# Solution key: Preston coefficient and belt speed from the residual tilt of a copper wafer

## Problem (20 marks)

A copper wafer of diameter 200 mm is polished on a linear polisher. The belt moves at constant speed $V$ while the wafer turns about its fixed centre at constant angular speed $\Omega$. The polish lasts $t=$ 60 s at uniform pressure $P=$ 20 kPa and stops after 10.5 turns.

The copper removed, $h$, is read at eight azimuths $\varphi$ on a ring of radius $r=$ 90 mm. The angle $\varphi$ is fixed to the wafer. It is counted in the sense of rotation from the belt's direction of travel at the start.

| $\varphi$ | $h$ (nm) |
|---|---|
| $0$ | 1446.1 |
| $\pi/4$ | 1444.8 |
| $\pi/2$ | 1442.6 |
| $3\pi/4$ | 1440.0 |
| $\pi$ | 1438.7 |
| $5\pi/4$ | 1440.2 |
| $3\pi/2$ | 1442.3 |
| $7\pi/4$ | 1444.8 |

The readings are made for this exercise and rounded to 0.1 nm. Their errors are independent, with mean zero and standard deviation $\sigma=$ 0.2 nm, rounding included.

Assume Preston's law, $\dot h=k_pP|\mathbf v|$, where $\mathbf v$ is the velocity of the wafer surface relative to the belt and $k_p$ is constant. Assume also $\Omega r\ll V$. Find $k_p$, $V$ and their standard errors, treating $r$, $P$ and $t$ as known.

## 1. Removal law (6 marks)

Let the belt move along $+x$. At time $t'$ a wafer point has the laboratory angle $\theta=\varphi+\Omega t'$ and the velocity $\Omega r(-\sin\theta,\cos\theta)$. Subtracting the belt velocity $(V,0)$ gives

$$|\mathbf v|=\sqrt{V^2+2r\Omega V\sin\theta+\Omega^2r^2}.$$

To first order in $\Omega r/V$ this is $V+\Omega r\sin\theta$. Integration over the polish gives

$$h=k_pP\left[Vt+r\cos\varphi-r\cos(\varphi+\Omega t)\right]$$

$$\phantom{h}=k_pP\left[Vt+2r\sin\frac{\Omega t}{2}\,\sin\!\left(\varphi+\frac{\Omega t}{2}\right)\right].$$

The amplitude of the first azimuthal harmonic, measured from the mean to the crest, is therefore

$$A(t)=2k_pPr\left|\sin\frac{\Omega t}{2}\right|\le 2k_pPr.$$

In this first-order model the amplitude vanishes after whole turns and reaches its bound after half-odd turns, while the mean removal grows in proportion to $t$.

For 10.5 turns, $\Omega t=(2q+1)\pi$ with $q=$ 10, so $\cos(\varphi+\Omega t)=-\cos\varphi$ and

$$h=m+a\cos\varphi,\qquad m=k_pPVt,\qquad a=2k_pPr.$$

Since $r\cos\varphi$ is a Cartesian coordinate on the wafer, the non-uniform part is a plane tilt of slope $2k_pP$.

## 2. Fit to the readings (4 marks)

Fit $h=m+a\cos\varphi+b\sin\varphi$ by least squares. The term $b$ tests the stopping angle, since the model predicts $b=0$. On eight equally spaced azimuths the three fitting functions are orthogonal, with squared norms 8, 4 and 4. Hence

$$m=\frac{1}{8}\sum_j h_j,\qquad a=\frac{1}{4}\sum_j h_j\cos\varphi_j,\qquad b=\frac{1}{4}\sum_j h_j\sin\varphi_j.$$

The errors of the three coefficients are uncorrelated, with

$$\sigma_m=\frac{\sigma}{\sqrt8},\qquad \sigma_a=\sigma_b=\frac{\sigma}{2}.$$

| Coefficient | Value (nm) | Standard error (nm) |
|---|---|---|
| $m$ | 1442.44 | 0.07 |
| $a$ | 3.51 | 0.10 |
| $b$ | 0.04 | 0.10 |

The value of $b$ lies within one standard error of zero. With eight readings and three coefficients, the residual sum of squares divided by 5 gives a scatter of 0.20 nm, which agrees with the stated $\sigma$ to within a tenth.

The eight readings are compared with the fitted $h=m+a\cos\varphi+b\sin\varphi$ around the ring of radius 90 mm, after 10.5 turns in 60 s at 20 kPa. They follow a single wave about the mean $m$, with its crest near $\varphi=0$ and its trough near $\varphi=\pi$.

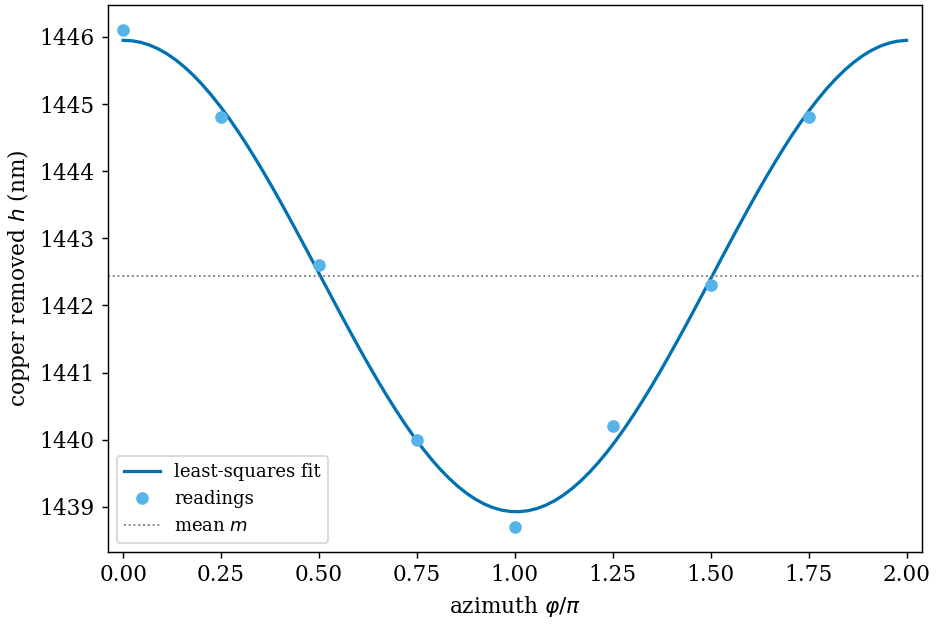

## 3. Inversion (4 marks)

The tilt gives the Preston coefficient without the belt speed:

$$k_p=\frac{a}{2rP}.$$

The ratio of mean to tilt then gives the belt speed:

$$V=\frac{m}{k_pPt}=\frac{2r}{t}\,\frac{m}{a}.$$

The values are

- $k_p=$ 9.75 × 10⁻¹³ Pa⁻¹
- $V=$ 1.23 m/s

With $\Omega=$ 1.10 rad/s, the expansion parameter is $\varepsilon=\Omega r/V=$ 0.080. It is below one tenth, in keeping with the premise $\Omega r\ll V$.

## 4. Propagation of reading errors (3 marks)

Taking logarithmic differentials at fixed $r$, $P$ and $t$,

$$\frac{\delta k_p}{k_p}=\frac{\delta a}{a},\qquad \frac{\delta V}{V}=\frac{\delta m}{m}-\frac{\delta a}{a}.$$

Because $\delta m$ and $\delta a$ are uncorrelated,

$$\frac{\sigma_{k_p}}{k_p}=\frac{\sigma_a}{a},\qquad \frac{\sigma_V}{V}=\sqrt{\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_a}{a}\right)^2}.$$

The standard errors are 2.8 × 10⁻¹⁴ Pa⁻¹ for $k_p$ and 0.035 m/s for $V$. The relative error of the tilt is 2.8 %, which is 580 times that of the mean. The tilt therefore sets both uncertainties.

The two estimates are anticorrelated: the covariance of their relative errors is $-(\sigma_a/a)^2$. In the product $k_pPV=m/t$ the tilt error cancels.

A common scale error $h\to(1+g)h$ multiplies $k_p$ by $1+g$ and leaves $V$ unchanged, because $V$ depends on the ratio $m/a$.

## 5. Errors of the stop and of the expansion (3 marks)

**Stopping angle.** Suppose the wafer turned through $(2q+1)\pi+\delta$ in the same time $t$. The removal law then gives

$$a=k_pPr(1+\cos\delta),\qquad b=-k_pPr\sin\delta,\qquad \frac ba=-\tan\frac{\delta}{2}.$$

The readings yield $\delta=$ −1.3°, with standard error $2\sigma_b/a$, or 3.3°, from linearisation about $b=0$. For small $\delta$ the relative change of $a$ is $-\delta^2/4$. A stopping error equal to this standard error lowers $a$ by 0.081 %, which is less than the relative reading error of $a$.

**Expansion in $\varepsilon$.** Carried to third order, the speed is

$$\frac{|\mathbf v|}{V}=1+\varepsilon\sin\theta+\frac{\varepsilon^2}{2}\cos^2\theta-\frac{\varepsilon^3}{2}\sin\theta\cos^2\theta+O(\varepsilon^4).$$

Here $\cos^2\theta=\frac{1}{2}(1+\cos2\theta)$ and $\sin\theta\cos^2\theta=\frac{1}{4}(\sin\theta+\sin3\theta)$. The second harmonic integrates to zero over a whole number of half turns, and the third is orthogonal to the fitting functions on the eight azimuths. Thus, to second relative order in $\varepsilon$,

$$m=k_pPVt\left(1+\frac{\varepsilon^2}{4}\right),\qquad a=2k_pPr\left(1-\frac{\varepsilon^2}{8}\right).$$

Solving again multiplies the first-order estimate of $k_p$ by $1+\varepsilon^2/8$ and that of $V$ by $1-3\varepsilon^2/8$. The shift of $V$ is 0.24 %, smaller than its relative standard error of 2.8 %.

## Answer

In the first-order model,

- $k_p=$ 9.75 × 10⁻¹³ Pa⁻¹, with standard error 2.8 × 10⁻¹⁴ Pa⁻¹
- $V=$ (1.23 ± 0.04) m/s

Extrapolated to the wafer edge, the tilt amounts to a removal difference of $2k_pPD=$ 7.8 nm between opposite ends of the diameter $\varphi=0,\pi$, where $D$ is the wafer diameter. Further turning at the same $k_p$ and $P$ can't raise this difference, since $A(t)$ is already at its bound.